COLLISIONAL LOSS OF VISIBILITY IN A SODIUM INTERFEROMETER: PROBLEMS AND SOLUTIONS

Model and conventions. A sodium atom of mass m moves along z with speed v through three thin gratings at z = 0, L and 2L. The gratings have period d and wave number K = 2π/d, with their grooves normal to x. The flight time between neighbouring gratings is τ = L/v. Diffraction into order j at a grating displaced by X multiplies the wave by exp[ijK(x − X)]. Path 1 takes order +1 at the first grating and −1 at the second; path 2 takes orders 0 and +1. The signal behind the third grating is S(φ) = S̄(1 + V cos φ), which defines the visibility V; V0 is its value without gas. Nitrogen of uniform density n and temperature T fills the space from the first grating to the third. Forward scattering shifts the phase of both paths equally, so this shift cancels. k_B is Boltzmann's constant.

PROBLEM 1. One collision as a quantum operation

A collision transfers the momentum ħq along x with probability density w(q). Assume that w does not depend on the atom's transverse momentum within the beam, that the speed along z is unchanged, and that a kicked atom still passes the gratings.
(a) Find the path separation Δ(t).
(b) Write the collision as a quantum operation and find its effect on the coherence between the paths.
(c) Show that the fringe phase shifts by qΔ(t) for a collision at time t.
(d) Evaluate the coherence factor for a Gaussian w of zero mean and standard deviation κ.

Solution 1

(a) Between the first two gratings path 1 has the transverse velocity ħK/m relative to path 2. After the second grating path 1 has lost this velocity and path 2 has gained it. Hence

Δ(t) = ħKt/m for 0 ≤ t ≤ τ,
Δ(t) = ħK(2τ − t)/m for τ ≤ t ≤ 2τ.

The largest separation is Δ_m = ħKτ/m = hL/(m v d), reached at the second grating.

(b) A kick ħq acts as the unitary operator exp(iqx). With unrecorded q the state changes as

ρ → ∫ w(q) exp(iqx) ρ exp(−iqx) dq.

Since ∫ w(q) dq = 1, the trace is preserved. In the position representation

ρ(x, x′) → η(x − x′) ρ(x, x′), η(Δ) = ∫ w(q) exp(iqΔ) dq.

The populations keep their values because η(0) = 1. The coherence between paths a distance Δ apart is multiplied by η(Δ). By the Riemann–Lebesgue lemma η(Δ) → 0 as Δ → ∞ for every integrable density w. A collision in this limit resolves the paths.

(c) The grating factors give path 1 the phase −KX₁ + KX₂ and path 2 the phase −KX₂. At the third grating path 2 also carries exp(iKx), read at x = X₃. The phase of path 1 minus that of path 2 is therefore, up to a constant,

φ = −K(X₁ − 2X₂ + X₃).

Displacing the atom by δ_j at grating j is equivalent to displacing that grating by −δ_j, so the phase changes by K(δ₁ − 2δ₂ + δ₃). For a kick in the first half, δ₁ = 0, δ₂ = ħq(τ − t)/m and δ₃ = ħq(2τ − t)/m. This gives

δφ = (Kħq/m)[−2(τ − t) + (2τ − t)] = Kħqt/m = qΔ(t).

For a kick in the second half δ₁ = δ₂ = 0, and δφ = Kħq(2τ − t)/m = qΔ(t) again. Averaging exp(iδφ) over w reproduces η(Δ) from part (b). The recoil of the light atom is thus contained in the coherence factor.

(d) Completing the square in the Gaussian integral gives

η(Δ) = exp(−κ²Δ²/2).

The paths are resolved when κΔ is much larger than 1.

PROBLEM 2. Many collisions during one flight

Collisions occur independently at a constant rate Γ.
(a) Find the factor that multiplies the fringe amplitude after the full flight, with all atoms counted.
(b) Evaluate it for the Gaussian of Problem 1.
(c) Take the limit in which each collision resolves the paths.

Solution 2

(a) The probability density for k collisions at the ordered times t₁ < … < t_k is Γ^k exp(−2Γτ). Each collision contributes its own factor η(Δ(t_j)). Integration over ordered times equals 1/k! times integration over all times, so the mean factor is

D = exp(−2Γτ) Σ_k (1/k!) [Γ ∫₀^{2τ} η(Δ(t)) dt]^k
  = exp{−Γ ∫₀^{2τ} [1 − η(Δ(t))] dt}.

A collision that leaves η = 1 costs no coherence; one with η = 0 removes the atom's whole contribution to the fringe.

(b) Put s = t/τ in the first half. The second half gives the same integral by symmetry. With a = κΔ_m,

(1/2τ) ∫₀^{2τ} η dt = ∫₀¹ exp(−a²s²/2) ds = √(π/2) erf(a/√2)/a ≡ ε(a),

and therefore

D = exp{−2Γτ [1 − ε(a)]}.

(c) As a → ∞, erf(a/√2) → 1 and ε(a) → 0. Then

D = exp(−2Γτ).

In this limit each term of the sum with k ≥ 1 vanishes. What remains is the probability of no collision at all. A change of the collision rate after a first collision therefore does not enter this result.

PROBLEM 3. Which atoms does the detector count?

Let N = 2Γτ, and let each scattered atom contribute no fringe. A scattered atom is counted with probability f relative to an unscattered one.
(a) Find V.
(b) Find the slope of ln V against N and state the condition for an exponential law.

Solution 3

(a) A fraction exp(−N) of the atoms is unscattered and carries the original fringe. The others add a flat signal. With S₀ the mean signal without gas,

S = S₀{exp(−N)(1 + V0 cos φ) + f[1 − exp(−N)]}.

Dividing the fringe amplitude by the mean signal gives

V/V0 = exp(−N)/[f + (1 − f) exp(−N)].

(b) Differentiation of the logarithm yields

d ln V/dN = −f/[f + (1 − f) exp(−N)].

At N = 0 the slope is −f, and for f > 0 it tends to −1 as N → ∞. For f = 1 it equals −1 at every N, and

V = V0 exp(−N).

For f = 0 the visibility stays at V0, while the mean signal falls as exp(−N). The exponential law for the visibility thus requires that scattered atoms be counted with the same probability as unscattered ones. The fringe amplitude S₀V0 exp(−N) falls exponentially for any f.

PROBLEM 4. Total cross section of a C6 potential

Atom and molecule interact through the isotropic potential U(r) = −C6/r⁶ with C6 > 0. Their relative speed is g and their reduced mass is μ. Use the eikonal approximation with a straight path at each impact parameter b.
(a) Find the phase χ(b).
(b) Find the total cross section σ(g).
(c) Find the deflection angle at the impact parameter where χ = 1.

Solution 4

(a) The eikonal phase is the potential integrated along the line, divided by −ħg:

χ(b) = (C6/ħg) ∫ dz/(b² + z²)³, −∞ < z < ∞.

With z = b tan θ the integral becomes b⁻⁵ ∫ cos⁴θ dθ from −π/2 to π/2, which is 3π/(8b⁵). Hence

χ(b) = A/b⁵, A = 3πC6/(8ħg).

(b) With k = μg/ħ the eikonal forward amplitude is F(0) = −ik ∫₀^∞ [exp(iχ) − 1] b db. The optical theorem σ = (4π/k) Im F(0) gives

σ = 4π ∫₀^∞ (1 − cos χ) b db.

Integrate by parts with b²/2 as the integral of b. The boundary term vanishes at b = 0 because of b², and at infinity because 1 − cos χ falls as b⁻¹⁰. As b rises from 0 to ∞, χ falls from ∞ to 0, so

σ = 2π ∫₀^∞ b² sin χ dχ = 2πA^(2/5) ∫₀^∞ χ^(−2/5) sin χ dχ.

The Mellin integral ∫₀^∞ χ^(s−1) sin χ dχ = Γ(s) sin(πs/2), valid for 0 < s < 1, applies with s = 3/5. Here Γ(s) with an argument is the gamma function. The result is

σ(g) = C (C6/ħg)^(2/5),
C = 2π (3π/8)^(2/5) Γ(3/5) sin(3π/10) = 8.08.

C6/(ħg) has the dimension length⁵, so its power 2/5 is an area. The reduced mass has dropped out.

(c) The eikonal deflection angle is |dχ/db|/k = 5χ/(kb). Where χ = 1, the impact parameter is b₁ = A^(1/5), and the angle is

ϑ₁ = 5/(k b₁).

The straight-path premise is consistent at b₁ when ϑ₁ is much smaller than 1.

PROBLEM 5. Average over the moving gas

The gas molecules have mass M and a Maxwell distribution with most probable speed u = √(2k_B T/M). Define β = v/u.
(a) Find the distribution of the relative speed g.
(b) Define the effective cross section by σ_eff = ⟨g σ(g)⟩/v and evaluate it.
(c) Find its first thermal correction for a fast beam.

Solution 5

(a) Let g be the magnitude of the relative velocity and c the cosine of its angle to the beam. The gas velocity is the beam velocity minus the relative velocity, with squared magnitude g² + v² − 2gvc. Integrating the Maxwell density over directions gives

P(g) = [2π g²/(π^(3/2) u³)] ∫₋₁¹ exp[−(g² + v² − 2gvc)/u²] dc
     = [g/(√π u v)] {exp[−(g − v)²/u²] − exp[−(g + v)²/u²]}.

(b) From Problem 4, gσ(g) is proportional to g^(3/5). Writing the constants through σ(v),

σ_eff = σ(v) ⟨(g/v)^(3/5)⟩ ≡ σ(v) G(β).

With y = g/u the average is

G(β) = β^(−3/5) [2/(√π β)] exp(−β²) ∫₀^∞ y^(8/5) exp(−y²) sinh(2βy) dy.

Expand sinh in powers of y. The integral of y^(2j+13/5) exp(−y²) is Γ(j + 9/5)/2, and the duplication formula reads (2j + 1)! = 2^(2j+1) j! Γ(j + 3/2)/√π. This leaves

G(β) = β^(−3/5) exp(−β²) Σ_j β^(2j) Γ(j + 9/5)/[j! Γ(j + 3/2)].

The sum is [Γ(9/5)/Γ(3/2)] ₁F₁(9/5; 3/2; β²), where ₁F₁ is the confluent hypergeometric function. Kummer's transformation absorbs the exponential:

G(β) = β^(−3/5) [Γ(9/5)/Γ(3/2)] ₁F₁(−3/10; 3/2; −β²).

(c) Expand |v − u_g|^(3/5) in the gas velocity u_g and average over directions. The linear term vanishes. The quadratic term is ⟨u_g²⟩/6 times the Laplacian of v^(3/5), taken in velocity space. The Laplacian of v^s is s(s + 1)v^(s−2), and ⟨u_g²⟩ = 3u²/2. For s = 3/5,

G(β) = 1 + 6/(25β²) + terms of order β⁻⁴.

For large β the thermal motion therefore raises σ_eff above σ(v). This happens although σ(g) itself falls with g, because the collision rate contains the product gσ(g).

PROBLEM 6. The pressure law

Combine the preceding results for an ideal gas at pressure p, with each collision resolving the paths and f = 1.

Solution 6

The collision rate of a beam atom is Γ = n⟨gσ(g)⟩ = n v σ_eff. Its flight through the gas lasts 2τ = 2L/v. The mean number of collisions is therefore

N = 2Γτ = 2L n σ_eff.

The beam speed has cancelled except through σ_eff. The ideal-gas law n = p/(k_B T) and V = V0 exp(−N) give

V(p) = V0 exp(−p/p0), p0 = k_B T/(2L σ_eff).

With the cross section written out,

p0 = k_B T / {2L C [C6/(ħv)]^(2/5) G(β)}.

At p = p0 an atom has on average one collision on the length 2L. At fixed T and v, p0 varies as C6^(−2/5), so doubling C6 multiplies p0 by 2^(−2/5) = 0.758.

For the Gaussian kick distribution with finite a, and with Γ unchanged by earlier collisions, Problem 2 replaces p0 by p0/[1 − ε(a)].

PROBLEM 7. Sodium in nitrogen

A model Mach–Zehnder interferometer has L = 0.6 m, d = 200 nm and v = 1000 m/s. The nitrogen is at T = 300 K. The masses are m = 23 amu and M = 28 amu. The interaction coefficient is assumed to be C6 = 200 E_h a₀⁶, with E_h the Hartree energy and a₀ the Bohr radius. The kick distribution is the Gaussian with an assumed κ = 1 nm⁻¹, and V0 = 0.3 is assumed.
(a) Check the resolution of the paths and the deflection angle.
(b) Find σ_eff and p0.
(c) Find V at three pressures for f = 1, and compare an assumed f = 0.5.
(d) Find the error in p0 if the gas is treated as being at rest.

Solution 7

(a) The largest path separation is

Δ_m = hL/(m v d) = 52.0 µm,

so a = κΔ_m = 5.20 × 10⁴. The share of the flight lost to unresolved collisions is ε(a) = 2.4 × 10⁻⁵. Leaving it out changes p0 by this same fraction to first order.

For the deflection take g = v. The reduced mass is μ = mM/(m + M), and

b₁ = [3πC6/(8ħv)]^(1/5) = 0.735 nm,
ϑ₁ = 5ħ/(μ v b₁) = 0.0342 rad.

The angle is smaller than 1/20, as the straight-path premise requires at b₁.

(b) At the beam speed the cross section is

σ(v) = C [C6/(ħv)]^(2/5) = 4.08 nm².

The most probable gas speed is u = 422 m/s, hence β = 2.37 and G(β) = 1.043. The effective cross section and the characteristic pressure follow:

σ_eff = σ(v) G(β) = 4.26 nm²,
p0 = k_B T/(2L σ_eff) = 8.10 × 10⁻⁴ Pa.

The gas density at this pressure is 1.96 × 10¹⁷ m⁻³. The visibility falls to half of V0 at p = p0 ln 2 = 5.61 × 10⁻⁴ Pa. These are values of the model with the assumed C6.

(c) For f = 1 use V = V0 exp(−p/p0). For the partial detector use the formula of Problem 3 with N = p/p0.

p = 0.0002 Pa: V = 0.234 for f = 1; V = 0.263 for f = 0.5.
p = 0.0005 Pa: V = 0.162 for f = 1; V = 0.210 for f = 0.5.
p = 0.001 Pa: V = 0.0873 for f = 1; V = 0.135 for f = 0.5.

The partial detector shows the higher visibility at each pressure because it rejects part of the flat background. Its values do not follow a single exponential. Reading p0 from their initial logarithmic slope would give p0/f, which is too large by the factor 1/f.

The comparison of the two detectors is plotted as V on a logarithmic scale against p, for V0 = 0.3, L = 0.6 m, v = 1000 m/s, T = 300 K and C6 = 200 E_h a₀⁶. For f = 1 the visibility follows a straight line, the exponential law. For f = 0.5 it starts along the line of its initial slope, then bends below it and becomes nearly parallel to the line for f = 1.

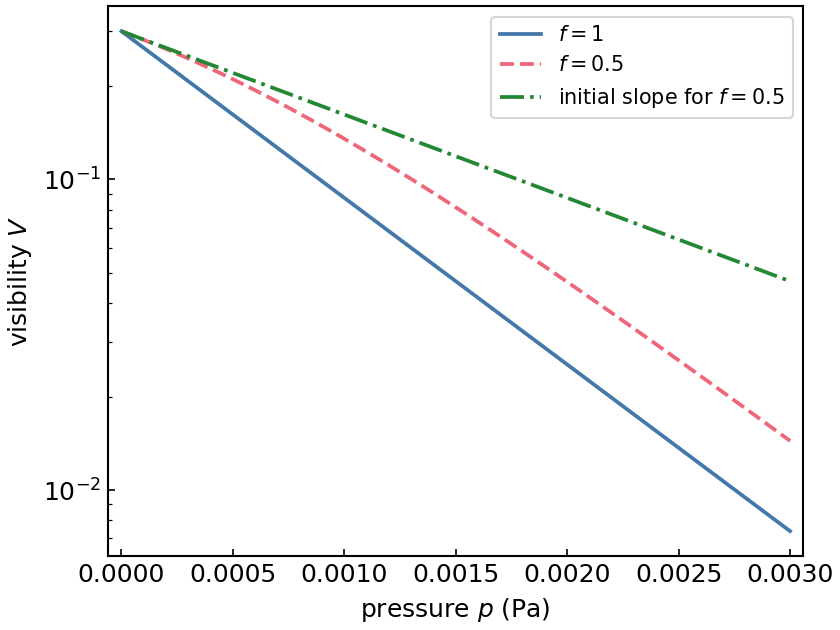

(d) For a gas at rest g = v, so G is replaced by 1. The resulting pressure k_B T/[2L σ(v)] equals G(β)p0 and is too high by 4.3 percent. The expansion of Problem 5 gives 4.3 percent for the same error.

The visibility of the model interferometer is therefore

V(p) = V0 exp(−p/p0), with p0 = 8.10 × 10⁻⁴ Pa,

for resolved paths, independent collisions and a detector that counts scattered and unscattered atoms alike.